# Monotonicity inequality and when density paths can meet

Raising a potential in some region, relative to the rest of space, pushes ground-state density out of it in an averaged sense. The precise statement is a strict inequality between two potentials and their densities. It implies that two density paths can meet only where their potentials agree up to a constant.

## Premises and conventions

Atomic units are used: energies in hartree, lengths in bohr. The Hamiltonian for $N$ electrons is

$$H_v = T + W + \sum_{i=1}^N v(\mathbf r_i),$$

where $T$ is the non-relativistic kinetic energy and $W$ is a fixed interaction, either the Coulomb repulsion or zero. All comparisons are made at the same $N$ and the same $W$.

1. **Potentials.** Each $v$ is real and is the sum of a square-integrable and a bounded function on $\mathbb R^3$. By Kato's theorem, every $H_v$ is then self-adjoint on one common domain, that of $T$, and bounded below.
2. **Ground states.** Each potential considered has a normalised ground state $\Psi$, with energy $E$.
3. **Zeros.** For almost every set of positions $(\mathbf r_1,\dots,\mathbf r_N)$, at least one spin component of $\Psi$ is non-zero.

The density $n$ is normalised to $\int n\,d^3r=N$, so that $\langle\Psi|\sum_i v(\mathbf r_i)|\Psi\rangle=\int v\,n\,d^3r$. Two potentials are *equivalent* if they differ by a constant almost everywhere. Densities are equal if they agree almost everywhere. Ground states may be degenerate: $n$ then denotes the density of any one chosen ground state.

## Step 1: inequivalent potentials share no ground state

Suppose $\Psi$ is a ground state of both $H_1$ and $H_2$, with potentials $v_1$ and $v_2$. Put $u=v_1-v_2$. Subtracting the two Schrödinger equations removes $T$ and $W$:

$$\Big[\sum_{i=1}^N u(\mathbf r_i)\Big]\Psi=(E_1-E_2)\Psi .$$

By premise 3, division by a non-zero component of $\Psi$ gives

$$\sum_{i=1}^N u(\mathbf r_i)=E_1-E_2$$

for almost every set of positions. If $N=1$, this already says that $u$ is constant. If $N\ge2$, Fubini's theorem lets us fix $\mathbf r_2,\dots,\mathbf r_N$ such that the equation holds for almost every $\mathbf r_1$. Then

$$u(\mathbf r_1)=E_1-E_2-\sum_{i=2}^N u(\mathbf r_i),$$

and the right-hand side does not depend on $\mathbf r_1$. Hence $u$ is constant, and $v_1$ and $v_2$ are equivalent.

## Step 2: the monotonicity inequality

Let $v_1$ and $v_2$ be inequivalent, with ground states $\Psi_1,\Psi_2$ and densities $n_1,n_2$. The variational principle gives $E_1\le\langle\Psi_2|H_1|\Psi_2\rangle$.

Equality is impossible. Since $H_1-E_1\ge0$, equality would mean $\|(H_1-E_1)^{1/2}\Psi_2\|=0$, hence $H_1\Psi_2=E_1\Psi_2$. Then $\Psi_2$ would be a ground state of both Hamiltonians, which Step 1 excludes. Therefore, using $H_1=H_2+\sum_i u(\mathbf r_i)$,

$$E_1<E_2+\int (v_1-v_2)\,n_2\,d^3r. \tag{1}$$

Exchanging the labels gives

$$E_2<E_1-\int (v_1-v_2)\,n_1\,d^3r. \tag{2}$$

Adding (1) and (2) cancels the energies and leaves

$$\boxed{\int (v_1-v_2)(n_1-n_2)\,d^3r<0.} \tag{3}$$

Adding constants to the potentials does not change the left-hand side, because $n_1$ and $n_2$ integrate to the same $N$.

## Step 3: a straight path of potentials

Take $v_\lambda=v+\lambda w$ for $\lambda$ in an interval, where $w$ is not constant and the premises hold at each $\lambda$. Write $E(\lambda)$ for the ground-state energy, $n_\lambda$ for the density and

$$g(\lambda)=\int w\,n_\lambda\,d^3r .$$

For $\mu\ne\lambda$ the difference $v_\mu-v_\lambda=(\mu-\lambda)w$ is not constant, so the two potentials are inequivalent.

**The integral decreases strictly.** Inequality (3) becomes

$$(\mu-\lambda)\,[g(\mu)-g(\lambda)]<0,$$

so $\mu>\lambda$ implies $g(\mu)<g(\lambda)$.

**The energy is strictly concave.** Inequality (1) becomes

$$E(\mu)<E(\lambda)+(\mu-\lambda)\,g(\lambda),\qquad \mu\ne\lambda. \tag{4}$$

Choose $\lambda=(1-t)\lambda_0+t\lambda_1$ with $\lambda_0\ne\lambda_1$ and $0<t<1$. Apply (4) at $\mu=\lambda_0$ with weight $1-t$ and at $\mu=\lambda_1$ with weight $t$, then add. The terms in $g(\lambda)$ cancel because $(1-t)(\lambda_0-\lambda)+t(\lambda_1-\lambda)=0$. The result is

$$(1-t)E(\lambda_0)+tE(\lambda_1)<E(\lambda),$$

which is strict concavity. No derivative of $E$ was needed.

**The chord slope is bracketed.** For $\mu>\lambda$, use (4) once as written and once with $\lambda$ and $\mu$ exchanged:

$$g(\mu)<\frac{E(\mu)-E(\lambda)}{\mu-\lambda}<g(\lambda). \tag{5}$$

## Step 4: density paths meet only at equivalent potentials

Consider two paths, $v^a+\lambda w^a$ and $v^b+\mu w^b$, with densities $n^a_\lambda$ and $n^b_\mu$. Suppose $n^a_\lambda=n^b_\mu$ at some pair $(\lambda,\mu)$. The integral in (3) for these two potentials is then zero. If the potentials were inequivalent, it would have to be negative. Hence

$$n^a_\lambda=n^b_\mu\quad\Longrightarrow\quad v^a+\lambda w^a=v^b+\mu w^b+\text{constant}.$$

Conversely, equivalent potentials have the same ground states, so for a non-degenerate ground state their densities coincide. A single path with non-constant $w$ never returns to an earlier density, since its potentials at different $\lambda$ are inequivalent.

"Meeting" refers to whole functions. Two different continuous densities with the same $N$ do take equal values at some points: their difference integrates to zero without vanishing identically, so it changes sign.

## Illustration: F⁻, Na⁺ and Mg²⁺

Model the three ions by ten electrons around a fixed point nucleus, with the assumed choice $W=0$. The results below belong to this non-interacting model. The nuclear charges are $Z=$ 9, 11 and 12. The potentials lie on one path,

$$v_Z(r)=-\frac Zr,\qquad \lambda=Z>0,\qquad w(r)=-\frac1r .$$

The orbital energies are $-Z^2/(2k^2)$, with $k$ the principal quantum number. Ten electrons fill the shells $k=1$ (two electrons) and $k=2$ (eight electrons), so the ground state is non-degenerate and

$$E(Z)=2\left(-\frac{Z^2}{2}\right)+8\left(-\frac{Z^2}{8}\right)=-2Z^2 .$$

Premise 1 holds because $1/r$ is square-integrable near the nucleus and bounded away from it. Premise 3 holds too. The spin component with five electrons up and five down is a product of two determinants of linearly independent orbitals. It is real-analytic on the connected set where no $\mathbf r_i$ is zero, and does not vanish identically, so its zeros have measure zero.

Summing the squared 1s, 2s and 2p orbitals with their occupations gives

$$n_Z(r)=\frac{Z^3}{4\pi}\left[8e^{-2Zr}+e^{-Zr}\left(1-Zr+\frac{Z^2r^2}{2}\right)\right].$$

With $\int_0^\infty r^m e^{-ar}dr=m!/a^{m+1}$,

$$\int\frac{n_Z}{r}\,d^3r=Z^3\left[\frac{2}{Z^2}+\frac{1-2+3}{Z^2}\right]=4Z,\qquad g(Z)=-4Z .$$

| Model ion | $Z$ | $E$ (hartree) | $g$ (hartree) |
|---|---|---|---|
| F⁻ | 9 | −162 | −36 |
| Na⁺ | 11 | −242 | −44 |
| Mg²⁺ | 12 | −288 | −48 |

The last column decreases down the table, as Step 3 requires. Between F⁻ and Na⁺ the chord slope is −40 hartree, which lies between the two values of $g$, in accord with (5). For concavity, the chord from F⁻ to Mg²⁺ has the value −246 hartree at the charge of Na⁺, below the energy −242 hartree.

For two charges $Z_1$ and $Z_2$, the left-hand side of (3) is

$$-(Z_1-Z_2)(4Z_1-4Z_2)=-4(Z_1-Z_2)^2 .$$

For Na⁺ and F⁻ this equals −16 hartree, or −435 eV. For Mg²⁺ and Na⁺ it equals −4 hartree, and for Mg²⁺ and F⁻ −36 hartree. All three are negative, so the three model ions have three different densities.

Each pair of curves crosses once away from the nucleus, yet no two curves coincide: the ion with the larger charge has the higher density close to the nucleus and the lower density farther out. The curves are the radial densities $4\pi r^2n_Z(r)$ of the three model ions, each with ten electrons and $W=0$.

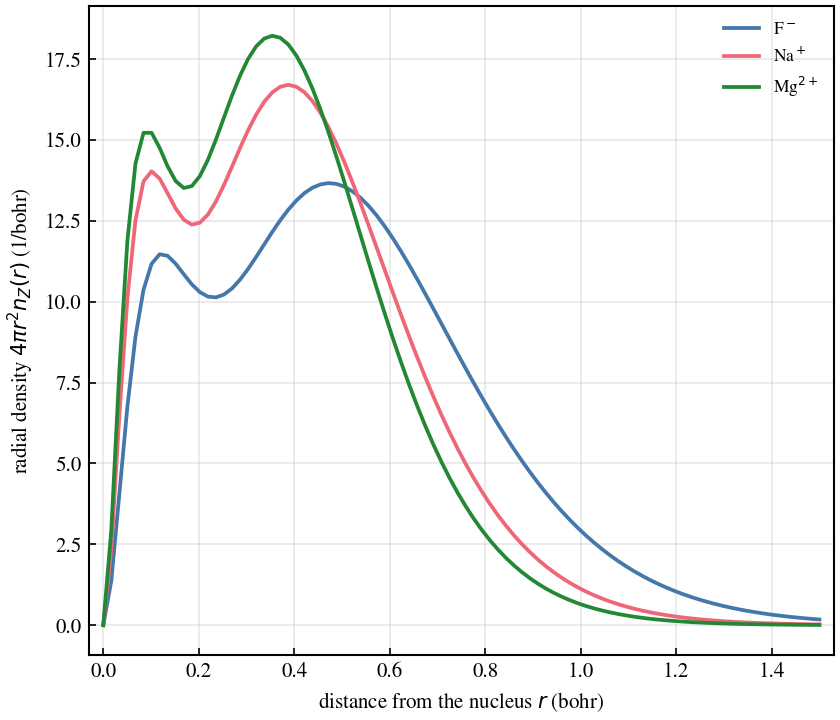

